Dear colleague,

The fall of a precursor's sticking probability with inhibitor density fixes two lengths, the radius of the inhibitor and the radius of the precursor. I will infer both from five readings for tetrakis(dimethylamido)titanium (TDMAT) on inhibitor-covered copper, and show you how each error in the readings reaches the answer. The readings are made up for this exercise and rounded as data are. The sizes that come out therefore belong to the disc model defined below and are not measured properties of either molecule.

### The readings and the model

Each reading pairs an inhibitor number density $n$ with a ratio $P$: the initial sticking probability of TDMAT on the covered surface, divided by that on bare copper. I write $w=-\ln P$.

| Reading $i$ | $n_i$ (nm⁻²) | $P_i$ | $w_i$ | $w_i/n_i$ (nm²) |
|---|---|---|---|---|
| 1 | 0.40 | 0.436 | 0.830 | 2.08 |
| 2 | 0.80 | 0.141 | 1.959 | 2.45 |
| 3 | 1.20 | 0.0230 | 3.772 | 3.14 |
| 4 | 1.60 | 0.00172 | 6.365 | 3.98 |
| 5 | 1.80 | 1.80 × 10⁻⁴ | 8.623 | 4.79 |

The exercise specifies four kinds of error. I take them as independent and Gaussian, with rounding included, and quote each as one relative standard deviation. Every $P_i$ has its own error, $\sigma_P$ = 3%, and every $n_i$ has its own, $\sigma_n$ = 1%; these two make up the scatter. All five readings also share the error of the bare-copper reference, $\sigma_{\rm ref}$ = 2%, and that of the calibration of the density scale, $\sigma_{\rm cal}$ = 5%.

The model has four premises.

1. The copper is a uniform plane. The inhibitors are hard discs of fixed radius $R$, with footprint $a=\pi R^2$ and area fraction $y=an$, and they have no other interaction.
2. At each density the discs form a homogeneous fluid in equilibrium at temperature $T$. The layer equilibrates between arrivals of the precursor and stands still during a single encounter.
3. TDMAT is a hard disc of radius $r=sR$ that arrives at a point uncorrelated with the layer. If it overlaps an inhibitor, it leaves. Otherwise it reacts with the same probability as on bare copper.
4. The readings are initial values: no inhibitor has been displaced, and reacted precursor does not yet take up area.

Under these premises $P$ is the probability that a disc of radius $sR$, placed at random, overlaps no inhibitor. The unknowns are $a$ and $s$.

You can rule out two simpler laws from the table. If $P$ were the bare-area fraction $1-y$, then $(1-P)/n$ would equal $a$ in every row, but it falls from 1.41 nm² in the first to 0.555 nm² in the last. If the inhibitor centres were placed independently, Poisson statistics would give $w=\pi(R+r)^2n$ and a constant $w/n$, but that ratio more than doubles. We need a law that includes both the size of the precursor and the mutual exclusion of the inhibitors.

### The blocking law

By Widom's insertion theorem, $k_BT\,w(y,s)$ is the reversible work of opening a cavity that admits the precursor, $k_B$ being Boltzmann's constant. Such a cavity is a circle of radius $(1+s)R$ that contains no inhibitor centre. This definition makes sense down to $s=-1$.

For $-1\le s\le0$, draw a circle of radius $(1+s)R$ around every inhibitor centre. Each circle lies within its own disc, so no two overlap and the forbidden areas add:

$$
P=1-y(1+s)^2,\qquad -1\le s\le 0. \tag{1}
$$

At $s=0$ this gives

$$
w=-\ln(1-y),\qquad \frac{\partial w}{\partial s}=\frac{2y}{1-y}. \tag{2}
$$

The bare-area fraction is thus the insertion probability of a point. For a large cavity, the leading part of the work is the surface pressure $\Pi$ of the layer times the area $\pi s^2R^2$.

Scaled-particle theory adds one premise, my fifth: for all $s\ge0$, $w$ is the quadratic in $s$ that has the value and slope (2) and this leading term. Hence

$$
w=-\ln(1-y)+\frac{2y}{1-y}\,s+b(y)\,s^2,\qquad b=\frac{a\Pi}{k_BT}. \tag{3}
$$

To find $b$, note that a disc with $s=1$ is another inhibitor. The chemical potential $\mu$ of the layer therefore obeys $\mu/k_BT=\ln y+w(y,1)+\text{constant}$. The Gibbs–Duhem relation at fixed temperature, $d\Pi=n\,d\mu$, becomes

$$
\frac{db}{dy}=y\left[\frac1y+\frac1{1-y}+\frac{2}{(1-y)^2}+\frac{db}{dy}\right].
$$

Collecting the derivatives gives $db/dy=(1+y)/(1-y)^3$. The pressure vanishes for an empty surface, so the integral is $b=y/(1-y)^2$, and

$$
\boxed{P=(1-y)\exp\left[-\frac{2sy}{1-y}-\frac{s^2y}{(1-y)^2}\right]} \tag{4}
$$

Everything below rests on these five premises. The temperature has dropped out of (4), which leaves $a$ and $s$ as its two parameters.

Expanding in $y$ shows where the information about them lies:

$$
w=(1+s)^2y+\tfrac12(1+2s)^2y^2+O(y^3). \tag{5}
$$

The first term is $\pi(R+r)^2n$. The initial slope of $w$ against $n$ thus measures the contact distance $R+r$, and it cannot tell a large inhibitor with a small precursor from the reverse. The two radii are separated by the curvature.

### Inverting the law

Completing the square in $s$ turns (4) into

$$
w=-\ln(1-y)-y+y\left(1+\frac{s}{1-y}\right)^2 .
$$

For a trial footprint $a$, each reading then gives its own size ratio:

$$
s_i(a)=(1-an_i)\left[\sqrt{\frac{w_i+\ln(1-an_i)+an_i}{an_i}}-1\right]. \tag{6}
$$

I have taken the positive square root because the other gives a negative radius. The ratio $s_i$ is positive on the interval $0<an_i<1-P_i$, where the bare area exceeds the observed sticking ratio. For error-free readings that obey the model, the five curves $s_i(a)$ pass through one point.

Both the uniqueness of that point and its errors depend on two derivatives of $w$. With $v=1/(1-y)$ they are

$$
h=\frac{\partial w}{\partial s}=2yv(1+sv),\qquad
g=\frac{\partial w}{\partial\ln y}=yv\left[(1+sv)^2+s^2v(v-1)\right]. \tag{7}
$$

Along a curve of constant $w$ we have $h\,ds+g\,d\ln y=0$. The slope of a curve (6) is therefore $ds_i/d\ln a=-q$, where

$$
q=\frac gh=\frac{1+sv}{2}+\frac{s(v-1)}{2}\,\frac{sv}{1+sv}. \tag{8}
$$

For $s>0$, the first term increases with $v$, and the second is a product of two non-negative factors that increase with $v$. So $q$ rises strictly with coverage, starting from $(1+s)/2$ at $y=0$.

Now take two readings at different densities. Wherever their curves cross they have the same $s$, and the denser reading has the larger $q$ and falls more steeply. The difference of the two curves thus passes through zero in the same direction at every crossing. A continuous function cannot do that twice on an interval without crossing in the opposite direction in between. Two readings therefore admit at most one solution with $s>0$.

Solving $s_1(a)=s_5(a)$ gives $a$ = 0.283 nm² and $s$ = 1.51. I use this two-reading solution to weight the full set.

### Weights and the fit

Let reading $i$ be in error by $\delta\ln P_i$ and $\delta\ln n_i$, each meaning the recorded value minus the true one. At fixed $a$, the relation $\delta w=h\,\delta s+g\,\delta\ln y$ shows that its curve shifts, to first order, by

$$
e_i=-\frac{\delta\ln P_i+g_i\,\delta\ln n_i}{h_i}. \tag{9}
$$

The scatter gives this shift the variance

$$
\tau_i^2=\frac{\sigma_P^2}{h_i^2}+q_i^2\sigma_n^2, \tag{10}
$$

and I assign the weight $\omega_i=1/\tau_i^2$. I evaluate $g_i$, $h_i$ and $q_i$ at the two-reading solution and hold them fixed. That solution differs from the true parameters at first order in the errors, so this choice affects the shifts (9) at second order.

| $i$ | $h_i$ | $g_i$ | $q_i$ | $\tau_i$ |
|---|---|---|---|---|
| 1 | 0.688 | 0.970 | 1.41 | 0.046 |
| 2 | 1.72 | 2.79 | 1.62 | 0.024 |
| 3 | 3.37 | 6.43 | 1.91 | 0.021 |
| 4 | 6.20 | 14.5 | 2.33 | 0.024 |
| 5 | 8.44 | 22.1 | 2.62 | 0.026 |

The factor $g_i$ converts a relative error in density into an error in $w$. In the last reading, the density error is equivalent to an error of 0.22 in $w$, against 0.03 from the sticking ratio itself. In readings 3 to 5 the density contributes more to (10) than the sticking ratio does, and in readings 1 and 2 it contributes less.

The fit minimises

$$
\chi^2(a,s)=\sum_i\omega_i\,[s_i(a)-s]^2 . \tag{11}
$$

At fixed $a$ the best $s$ is the weighted mean $\sum_i\omega_is_i(a)/\Omega$, with $\Omega=\sum_i\omega_i$. Inserting it leaves a minimisation in the single variable $a$. The result is

**$a$ = 0.283 nm² and $s$ = 1.50,**

which corresponds to $R$ = 0.300 nm for the inhibitor and $r$ = 0.450 nm for the TDMAT disc. At these values the readings compare with the model as follows.

| $i$ | $y_i$ | $P$ from (4) | $s_i(a)$ | $(s_i-s)/\tau_i$ |
|---|---|---|---|---|
| 1 | 0.113 | 0.438 | 1.505 | 0.14 |
| 2 | 0.226 | 0.138 | 1.484 | -0.59 |
| 3 | 0.340 | 0.0246 | 1.519 | 0.96 |
| 4 | 0.453 | 0.00154 | 1.480 | -0.76 |
| 5 | 0.509 | 1.89 × 10⁻⁴ | 1.504 | 0.22 |

Five readings and two parameters leave three degrees of freedom, so in the linearised problem the scatter gives the minimum of $\chi^2$ an expectation of 3. The minimum found is 1.9. One footprint and one size ratio therefore account for all five readings within their scatter, while $P$ changes by more than three orders of magnitude.

The trial footprint $a$ runs along the horizontal axis of the figure, which shows the five curves $s_i(a)$ of (6) with each $n_i$ and $P_i$ held at its recorded value. The curves nearly meet at $a$ = 0.283 nm² and $s$ = 1.50, where the denser readings fall more steeply. All five slope downwards, so a larger footprint can be traded against a smaller size ratio, and only the difference in their slopes fixes the solution.

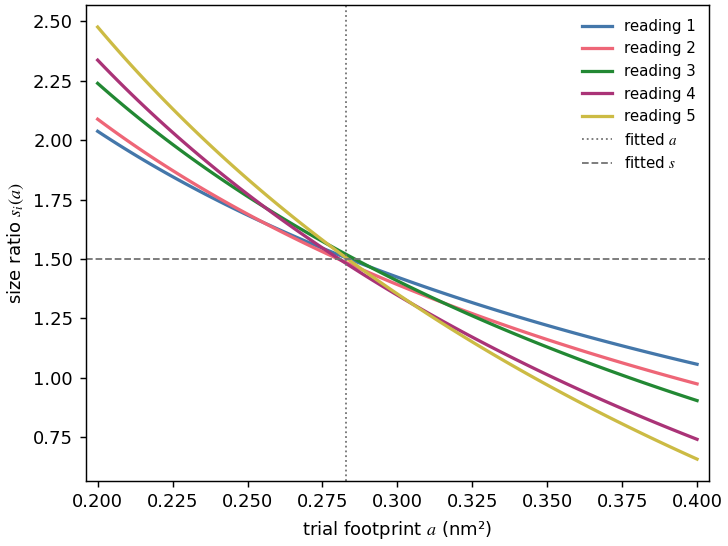

### How the scatter carries through

Let $\delta s$ be the error of the fitted size ratio and $\lambda=\delta\ln a$ that of the fitted footprint. Near the true parameters, $s_i(a)$ differs from the true ratio by $e_i-q_i\lambda$, and (11) becomes

$$
\chi^2=\sum_i\omega_i\,(e_i-q_i\lambda-\delta s)^2 .
$$

This is a weighted straight-line fit of $e_i$ against $q_i$, with slope $\lambda$ and intercept $\delta s$. Define

$$
\bar q=\frac1\Omega\sum_i\omega_iq_i,\qquad
\bar e=\frac1\Omega\sum_i\omega_ie_i,\qquad
Q=\sum_i\omega_i(q_i-\bar q)^2 .
$$

Setting the two derivatives of $\chi^2$ to zero gives

$$
\lambda=\frac1Q\sum_i\omega_i(q_i-\bar q)\,e_i,\qquad
\delta s=\bar e-\bar q\,\lambda . \tag{12}
$$

These relations hold for any small set of shifts $e_i$, whether independent or shared.

For the scatter, the $e_i$ are independent with variances $1/\omega_i$. Then $\bar e$ has variance $1/\Omega$ and $\lambda$ has variance $1/Q$. Their covariance is proportional to $\sum_i\omega_i(q_i-\bar q)$, which is zero by the definition of $\bar q$. Any derived quantity $F$ has an error of the form $\delta F=A\,\delta s+B\lambda$, with $A=\partial F/\partial s$ and $B=\partial F/\partial\ln a$. By (12) this equals $A\bar e+(B-A\bar q)\lambda$, a sum of two uncorrelated terms, so

$$
\sigma_F^2=\frac{A^2}{\Omega}+\frac{(B-A\bar q)^2}{Q}. \tag{13}
$$

In particular,

$$
\sigma_s^2=\frac1\Omega+\frac{\bar q^2}{Q},\qquad
\sigma_\lambda^2=\frac1Q,\qquad
\operatorname{cov}(s,\ln a)=-\frac{\bar q}{Q}. \tag{14}
$$

Our readings have $\Omega$ = 7690, $\bar q$ = 2.04 and $Q$ = 1180. The scatter therefore leaves an error of 0.061 in $s$ and of 2.9% in $a$, with a correlation coefficient of -0.982. The correlation is negative because a larger footprint and a larger size ratio both lower $P$, so that one can make up for the other.

The first term of $\sigma_s^2$ in (14) alone would give $s$ an error of $\Omega^{-1/2}$ = 0.011. Most of $\sigma_s^2$ thus comes from the second term, which is controlled by the spread of the $q_i$. Since $q$ rises with coverage, that spread requires readings at well-separated densities. With readings 1 to 3 alone, at the same weights, $Q$ drops to 142 and the error of $s$ more than doubles, to 0.15.

### The two shared errors

Suppose first that your density scale is off, so that every recorded $n_i$ is too large by a factor $1+\epsilon$. The densities enter (6), and the weights, through the products $an_i$. Replacing $a$ by $a/(1+\epsilon)$ restores all these products, and with them the minimum of $\chi^2$. The fitted $s$ is therefore unchanged for any size of $\epsilon$, while both radii are multiplied by $(1+\epsilon)^{-1/2}$. To first order, $\delta s=0$ and $\lambda=-\epsilon$, which contributes $|B|\sigma_{\rm cal}$ to the error of $F$. It follows that a signal proportional to the inhibitor density suffices to determine $s$. It also follows that the quality of the fit cannot reveal a wrong density scale.

Suppose next that the bare-copper sticking probability is overestimated by a factor $e^\eta$. Every $w_i$ then rises by $\eta$, and (9) gives $e_i=\eta/h_i$. Equation (12) yields $\lambda=c_\lambda\eta$ and $\delta s=c_s\eta$, with

$$
c_\lambda=\frac1Q\sum_i\frac{\omega_i(q_i-\bar q)}{h_i},\qquad
c_s=\frac1\Omega\sum_i\frac{\omega_i}{h_i}-\bar q\,c_\lambda . \tag{15}
$$

Here $c_\lambda$ = −0.660 and $c_s$ = 1.72. An overestimated reference thus makes the inhibitor look smaller and the size ratio larger. Its contribution to the error of $F$ is $|Ac_s+Bc_\lambda|\,\sigma_{\rm ref}$.

The pair $(A,B)$ is $(1,0)$ for $s$, $(0,R/2)$ for $R$, $(R,r/2)$ for $r$, and $(R,(R+r)/2)$ for the contact distance. The three contributions are independent, so I add them in quadrature.

| Quantity | Value | Scatter | Reference | Density scale | Total |
|---|---|---|---|---|---|
| $s$ | 1.50 | 0.061 | 0.034 | 0 | 0.070 |
| $R$ (nm) | 0.300 | 0.0044 | 0.0020 | 0.0075 | 0.0089 |
| $r$ (nm) | 0.450 | 0.012 | 0.0073 | 0.011 | 0.018 |
| $R+r$ (nm) | 0.750 | 0.0077 | 0.0054 | 0.019 | 0.021 |

The scatter is the largest contribution for $s$, whereas the density scale is the largest for $R$ and for $R+r$. The relative error that the scatter leaves in the contact distance, 1.0%, is smaller than that in either radius: 1.5% for $R$ and 2.6% for $r$.

### What the fitted layer blocks

The bare-area factor in (4) does not depend on the precursor. The exponential does, and it falls ever more steeply on a logarithmic scale as the precursor grows, because $\partial^2w/\partial s^2=2y/(1-y)^2$ is positive. At the density of reading 4, where the fitted area fraction is 0.453, equation (4) gives these probabilities for discs of different sizes.

| Size ratio $s$ | $P$ | $(1-y)/P$ |
|---|---|---|
| 0 | 0.547 | 1 |
| 1/2 | 0.164 | 3.34 |
| 1 | 0.0231 | 23.7 |
| 1.50 (fitted TDMAT) | 0.00154 | 356 |
| 2 | 4.72 × 10⁻⁵ | 1.16 × 10⁴ |

More than half of this surface is bare, yet the TDMAT disc finds room over a hundred times less often than a point would. The same layer admits a disc of half the inhibitor's radius 107 times as often as it admits TDMAT. This is the size selectivity of the layer.

Finally, suppose you want a sticking ratio $P_*$ = 10⁻⁵. The bare-area law would demand $y=1-P_*$, which exceeds the densest packing of equal discs, $\pi/(2\sqrt3)$ = 0.907. In (4), $w$ rises monotonically with $y$ because $g>0$, so there is a single solution. It is $y_*$ = 0.566, or $n_*=y_*/a$ = 2.00 nm⁻². This lies beyond the densest reading, and the prediction takes the five premises to hold up to that density.

At fixed $P_*$, equation (8) gives $\delta\ln y_*=-\delta s/q_*$, where $q_*$ = 2.99 is evaluated at $y_*$ and the fitted $s$. Hence $\delta\ln n_*=-\delta s/q_*-\lambda$, and (13) with $A=-1/q_*$ and $B=-1$ gives

$$
\sigma_{\ln n_*}^2=\frac{1}{q_*^2\,\Omega}+\frac{(1-\bar q/q_*)^2}{Q}. \tag{16}
$$

The scatter leaves 1.0% in $n_*$, less than it leaves in $a$, because the anticorrelated errors of $a$ and $s$ partly cancel. The reference adds 0.17% in quadrature. A wrong density scale multiplies the predicted $n_*$ and your future density readings by the same factor, so it drops out if you prepare the layer against the scale used for the five readings. On that scale, the model reaches the target at 2.00 ± 0.02 inhibitors per nm².